Tunnel rate and electron force from a nanotube's frequency dip

A suspended carbon nanotube carries a quantum dot at 0.100 K. A gate moves one electron level of the dot through the Fermi level of its electrodes. Near the crossing the mechanical resonance drops in frequency and broadens. From these two changes you will infer how fast electrons tunnel and how hard one electron pulls on the tube.

The data

These readings were made up for this exercise and rounded as data are. The width w is the full width of the squared amplitude at half its maximum, in ordinary frequency.

Gate setting 1, level far from the crossing: f₁ = 100.000 MHz, w₁ = 8 kHz
Gate setting 2, deepest point of the dip: f₂ = 99.918 MHz, w₂ = 111 kHz

Each frequency has a standard uncertainty of 1 kHz, each width one of 2 kHz, and the temperature one of 0.002 K. All errors are independent. The mode has an assumed effective mass m = 5 × 10⁻²¹ kg with an assumed standard uncertainty of 5 percent.

The model

Let x be the displacement at the tube's centre, to which m refers. An added electron exerts a force F along +x, so the level energy, measured from the Fermi level, is E − Fx. The premises are:

• One nondegenerate level holds 0 or 1 electron, at zero bias.
• The tunnel rates do not depend on energy, and G is their sum over the electrodes.
• ħG, ħω and F|x| are small compared with k_B T.
• The bare spring constant k and bare viscous coefficient γ₀ are the same at both gate settings.

The mean occupation n then relaxes as

dn/dt = −G [n − f(E − Fx)], with f(E) = 1/[exp(E/k_B T) + 1].

Step 1: the delayed force

Pause and predict: the tube moves along +x. Does the electron's response help or oppose that displacement?

The level sinks, so the occupation rises and the extra force points along +x. It helps the displacement and softens the spring. To find the effect of the delay, write S = |df/dE| and x = X cos ωt. To first order in x, the change δn of the occupation obeys

dδn/dt + G δn = G F S X cos ωt.

Insert δn = A cos ωt + B sin ωt. The sine terms give B = Aω/G. The cosine terms give GA + ωB = GFSX, hence

A = F S X G²/(G² + ω²), B = F S X Gω/(G² + ω²).

Since dx/dt = −ωX sin ωt, the extra force is

F δn = F² S [G² x − G dx/dt]/(G² + ω²).

Moved to the left side of m d²x/dt² + γ₀ dx/dt + kx = F δn + drive, it changes the coefficients by

δk = −F² S G²/(G² + ω²)
δγ = +F² S G/(G² + ω²).

The lag turns part of the softening force into damping.

Step 2: the size of S

Differentiating f gives S = 1/[4k_B T cosh²(E/2k_B T)]. Its maximum, 1/(4k_B T), lies at E = 0, so the deepest point of the dip marks the crossing. Setting 1 has E = 20 k_B T, where S is 8.2 × 10⁻⁹ of its maximum. We set it to zero there.

Step 3: from readings to coefficients

Define the drop D = f₁ − f₂ = 82 kHz and the broadening W = w₂ − w₁ = 103 kHz. Let ω = 2πf₁.

For a small shift, ω² = k/m gives |δk| = 2mω(2πD). Near a narrow resonance at Ω, the squared amplitude is proportional to 1/[4(ω − Ω)² + (γ/m)²]. Its full width is γ/m in angular frequency, so δγ = 2πmW.

Pause and predict: which combination of δk and δγ removes the unknown force?

Their ratio does, because |δk|/δγ = G. Therefore

G = 4πf₁ D/W.

Mass and temperature have cancelled too. The readings give G = 1.00 × 10⁹ s⁻¹.

Could the broadening alone have given G if F were known? Replace G by ω²/G in δγ: the value is unchanged. Two different rates, one on each side of ω, thus give the same damping. The ratio removes this ambiguity.

Step 4: the force

Let r = ω/G = W/(2D), here 0.628. Solving the softening formula for F² with S = 1/(4k_B T) gives

F² = 4k_B T |δk| (1 + r²) = 32π² k_B T m f₁ D (1 + r²).

Hence |F| = 4.99 × 10⁻¹⁵ N. The data fix the magnitude and leave the sign open, since both effects contain F².

Whereas the drop D keeps rising with the tunnel rate G, the broadening W passes through a maximum and falls again. Both are plotted for the deepest point of the dip, with |F| = 4.99 × 10⁻¹⁵ N, T = 0.100 K, m = 5 × 10⁻²¹ kg and ω = 2πf₁ held fixed. The measured broadening of 103 kHz is reached at two rates, but only at the larger one, the inferred G, does the drop also equal the measured 82 kHz.

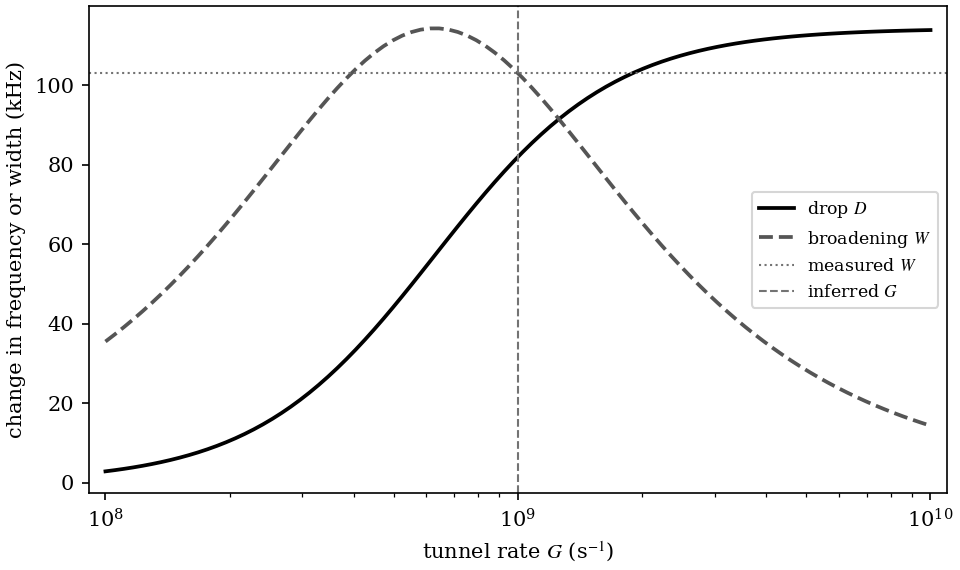

Step 5: how errors carry through

Pause and predict: will the uncertain mass affect G, F or both?

It affects F alone of the two, since m is absent from the formula for G. Write s_D and s_W for the relative standard uncertainties of D and W. Each is a difference of two independent readings, so

s_D = √2 × 1 kHz / D = 1.7 percent
s_W = √2 × 2 kHz / W = 2.7 percent.

From ln G = ln D − ln W + constant,

s_G² = s_D² + s_W².

For the force, D(1 + r²) = D + W²/(4D). Its differential is (1 − r²) dD + r dW. Dividing by D(1 + r²) and using dW = 2rD (dW/W) gives

2 dF/F = dT/T + dm/m + a dD/D + (1 − a) dW/W, with a = (1 − r²)/(1 + r²).

Here a = 0.434. With s_T and s_m for the relative uncertainties of T and m,

s_F² = ¼ [s_T² + s_m² + a² s_D² + (1 − a)² s_W²].

The prefactor f₁ also carries an error. It adds 1/f₁ to the sensitivity 1/D in ln G and to a/D in 2 ln F, which are relative changes of 8.2 × 10⁻⁴ and 0.0019. We have left them out.

Pause and predict: at what tunnel rate would a small error in D leave F unchanged to first order?

The condition is a = 0, so r = 1 and G = ω. A larger D then raises |δk| by the same fraction as it lowers 1 + r².

The errors of G and F are linked, because both use D and W. Multiplying their differentials and averaging gives the correlation coefficient

c = [a s_D² − (1 − a) s_W²]/(2 s_G s_F) = −0.16.

The negative sign says that the broadening's error dominates the link: a W read too large lowers G and raises F.

The answer and its check

G = 1.00 × 10⁹ s⁻¹, standard uncertainty 3.2 × 10⁷ s⁻¹ (3.2 percent)
|F| = 4.99 × 10⁻¹⁵ N, standard uncertainty 1.4 × 10⁻¹⁶ N (2.8 percent)

The value of F belongs to the model with its assumed mass.

To check the inversion, put G and F back into the response with δk and δγ evaluated at every drive frequency, without the small-shift and narrow-line steps. The squared amplitude then peaks at 99.918 MHz and has a full width of 111.1 kHz, to be compared with the readings f₂ and w₂.

The small quantities can be checked as well. The results give ħG/(k_B T) = 0.076 and ħω/(k_B T) = 0.048. For a mode in equilibrium at temperature T, equipartition gives a root-mean-square displacement √(k_B T/k), with k = mω². The electron's energy shift over that distance is 0.096 of k_B T. All three ratios lie below one fifth.